# The 1/E law from anode hole injection

**Lecturer:** Take an oxide of thickness $d$ under a uniform field of constant magnitude $E$. Let $q>0$ be the elementary charge and $J_n$, $J_p$ the magnitudes of the electron and hole current densities through the oxide. I use four premises.

1. Breakdown occurs when the hole charge that has crossed unit area reaches a value $Q_p$ that does not depend on the field.
2. Electrons enter from the cathode by the Fowler-Nordheim law, $J_n = A E^2 e^{-B/E}$, with $A$ and $B$ independent of $E$.
3. Each electron reaching the anode creates, with a field-independent probability $g$, a hot hole that attempts to enter the oxide. This hole faces a barrier of fixed height $\phi_h$.
4. Tunnelling probabilities follow the WKB exponential with a constant effective mass $m$, the same for both carriers, and without image-force lowering.

**Student:** Premise 2 contains $B$, and premise 3 contains a barrier height. Where does a second $1/E$ come from?

**Lecturer:** From the same integral. Let a carrier face a barrier of height $\phi$ at the interface where it enters. The field pushes electrons towards the anode and holes towards the cathode, so for either carrier the barrier falls with the distance $x$ travelled into the oxide:

$$U(x) = \phi - qEx .$$

Here $U$ is measured from the carrier's own energy. It reaches zero at $x_t = \phi/(qE)$. If $x_t < d$, the barrier is a full triangle and the tunnelling probability is

$$T = \exp\left[-\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m(\phi - qEx)}\,dx\right].$$

Substitute $x = x_t z$, so that $dx = x_t\,dz$ and $\phi - qEx = \phi(1-z)$:

$$\frac{2}{\hbar}\sqrt{2m\phi}\;\frac{\phi}{qE}\int_0^1\sqrt{1-z}\,dz
= \frac{2}{\hbar}\sqrt{2m\phi}\;\frac{\phi}{qE}\cdot\frac{2}{3}
= \frac{4\sqrt{2m}\,\phi^{3/2}}{3q\hbar}\,\frac{1}{E}.$$

For electrons at the cathode emission level, with barrier $\phi_n$, the coefficient of $1/E$ is $B$. For the hot holes it is a second constant, $H$:

$$B = \frac{4\sqrt{2m}\,\phi_n^{3/2}}{3q\hbar}, \qquad
H = \frac{4\sqrt{2m}\,\phi_h^{3/2}}{3q\hbar}.$$

One power of $1/E$ appears because the tunnelling distance is proportional to $1/E$, while the height of the triangle is fixed.

**Student:** But these are two barriers for two different particles. Shouldn't the higher one control the lifetime, so that you keep the larger of $B$ and $H$?

**Lecturer:** Count the holes. By premise 3, the number of injected holes per electron is

$$\alpha(E) = \frac{J_p}{J_n} = g\,e^{-H/E}.$$

The hole current is this yield times the electron current:

$$J_p = \alpha J_n = gAE^2\,e^{-H/E}e^{-B/E} = gAE^2\,e^{-(B+H)/E}.$$

A hole crosses after an electron has crossed *and* the hole has tunnelled. The probabilities multiply, so the exponents add. Both barriers contribute, whichever is higher.

**Student:** And then you divide the fluence by the current?

**Lecturer:** Yes, because the field is constant and $J_p$ is therefore constant in time. Premise 1 reads

$$\int_0^{t_{BD}} J_p\,dt = J_p\,t_{BD} = Q_p ,$$

and hence

$$t_{BD}(E) = \frac{Q_p}{gAE^2}\,e^{G/E}, \qquad G = B + H .$$

**Student:** A flash cell is stressed in pulses, not continuously.

**Lecturer:** Add a premise for that case: no holes cross between pulses, and the fluence already accumulated keeps its effect. For pulses of equal constant field, the same integral then runs over the time under field. So $t_{BD}$ is the summed pulse time.

**Student:** I was told the law is $t_{BD} = \tau_0 e^{G/E}$ with a constant $\tau_0$. Yours has $E^2$ in the denominator.

**Lecturer:** The two agree at one chosen field. Pick a reference field $E_r$ and define $\tau_0 = Q_p/(gAE_r^2)$. Then

$$t_{BD}(E) = \tau_0\left(\frac{E_r}{E}\right)^2 e^{G/E}.$$

The short law $\tau_0e^{G/E}$ replaces the squared ratio by one. The full lifetime differs from it by the factor $(E_r/E)^2$.

**Student:** Then the field acceleration is $G/E^2$, up to a prefactor that drops out when I take the logarithm?

**Lecturer:** A constant prefactor drops out. This one depends on $E$, so it leaves a term. Define the local field acceleration as $\gamma = -d\ln t_{BD}/dE$. From

$$\ln t_{BD} = \text{const} - 2\ln E + \frac{G}{E}$$

we get

$$\gamma(E) = \frac{G}{E^2} + \frac{2}{E}.$$

The short law gives the first term. The second term is smaller than the first by the ratio $2E/G$.

**Student:** Suppose I plot $\ln t_{BD}$ against $u = 1/E$. Surely that slope is $G$?

**Lecturer:** Write the logarithm in terms of $u$: $\ln t_{BD} = \text{const} + 2\ln u + Gu$. Its slope is

$$\frac{d\ln t_{BD}}{du} = G + \frac{2}{u} = G + 2E .$$

To obtain $G$ itself, plot $\ln(E^2 t_{BD})$ against $1/E$. The squared field cancels, and under the four premises the plot is a straight line of slope $G$.

**Student:** I still distrust premise 3. A higher field could deliver more energetic electrons, hence more energetic holes, which would see a lower barrier.

**Lecturer:** Then $\phi_h$ falls with $E$, and $H$ becomes a function $H(E)$ with $H' < 0$. The product of current and yield is unchanged in form, but the derivative gains a term:

$$\gamma = \frac{B + H(E)}{E^2} - \frac{H'(E)}{E} + \frac{2}{E}.$$

Since $-H'/E$ is positive, the acceleration exceeds that of a model with a fixed $H$ of the same value at that field. A constant $G$ therefore rests on the fixed hole barrier. I keep that premise from here on.

**Student:** Could I measure $\gamma$ at a high field and extrapolate $\ln t_{BD}$ along a straight line in $E$?

**Lecturer:** Differentiate once more:

$$\frac{d^2\ln t_{BD}}{dE^2} = \frac{2G}{E^3} + \frac{2}{E^2} > 0 .$$

The curve is convex, so its tangent lies below it. At any other field, the tangent predicts a shorter lifetime than this model does.

**Student:** Put numbers in.

**Lecturer:** Consider a model SiO$_2$ tunnel oxide in a flash cell, with $d =$ 7 nm and $E =$ 11 MV/cm. The oxide voltage is $Ed =$ 7.70 V. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| electron barrier $\phi_n$ | 3.1 eV |
| hot-hole barrier $\phi_h$ | 1.5 eV |
| effective mass $m$, in free-electron masses | 0.4 |
| Fowler-Nordheim prefactor $A$ | 10⁻⁶ A/V² |
| hot-hole probability $g$ | 0.1 |
| critical hole charge $Q_p$ | 0.1 C/cm² |

First check the triangles. The tunnelling distances are 2.82 nm for electrons and 1.36 nm for holes, both shorter than $d$. The formulas for $B$ and $H$ therefore apply:

- $B =$ 236 MV/cm
- $H =$ 79.4 MV/cm
- $G = B + H =$ 315 MV/cm

The electron current density is $J_n =$ 0.0593 A/cm², and the yield is $\alpha =$ 7.35 × 10⁻⁵. Their product is $J_p =$ 4.36 × 10⁻⁶ A/cm², so

$t_{BD} = Q_p/J_p =$ 2.29 × 10⁴ s of accumulated time under field.

**Student:** And the acceleration?

**Lecturer:** The exponential contributes $G/E^2 =$ 2.60 cm/MV and the prefactor $2/E =$ 0.182 cm/MV. The total is $\gamma =$ 2.79 cm/MV. Here the prefactor term is less than a tenth of the exponential term.

Now lower the field to $E_1 =$ 10 MV/cm. The lifetime grows by

$$\frac{t_{BD}(E_1)}{t_{BD}(E)} = \left(\frac{E}{E_1}\right)^2\exp\left[G\left(\frac{1}{E_1}-\frac{1}{E}\right)\right],$$

which is a factor of 21.2. The short law, without the squared ratio, gives 17.6. The tangent in $E$, $\exp[\gamma(E-E_1)]$, gives 16.2, below the full result as the convexity requires.

The full lifetime is compared here with the short law and with the tangent in $E$, all three matched at $E_r =$ 11 MV/cm, with the barriers, mass, $A$, $g$ and $Q_p$ held at their assumed values. Towards lower fields the short law stays close below the full curve, while the tangent falls short of it by orders of magnitude.

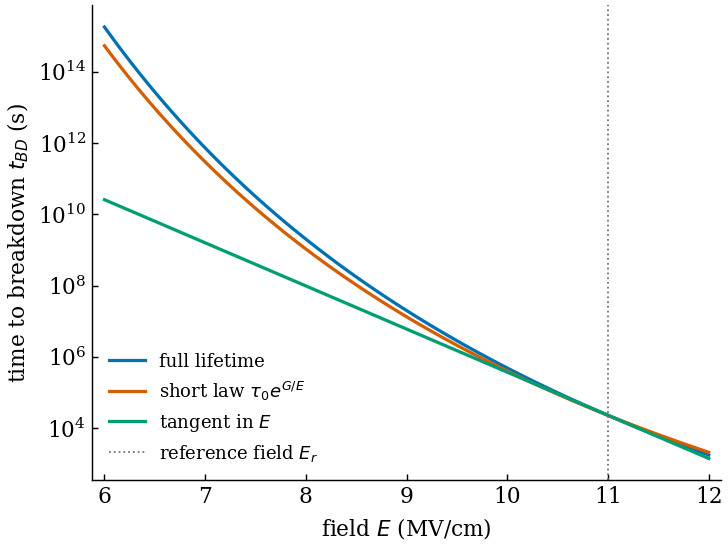

**Student:** So these lifetimes belong to the assumed barriers and prefactors, while the form of the law comes from the premises.

**Lecturer:** Yes. A field-independent critical hole charge, Fowler-Nordheim electron injection and a fixed hot-hole barrier give

$$t_{BD} = \frac{Q_p}{gAE^2}\,e^{(B+H)/E}, \qquad \gamma = \frac{B+H}{E^2}+\frac{2}{E}.$$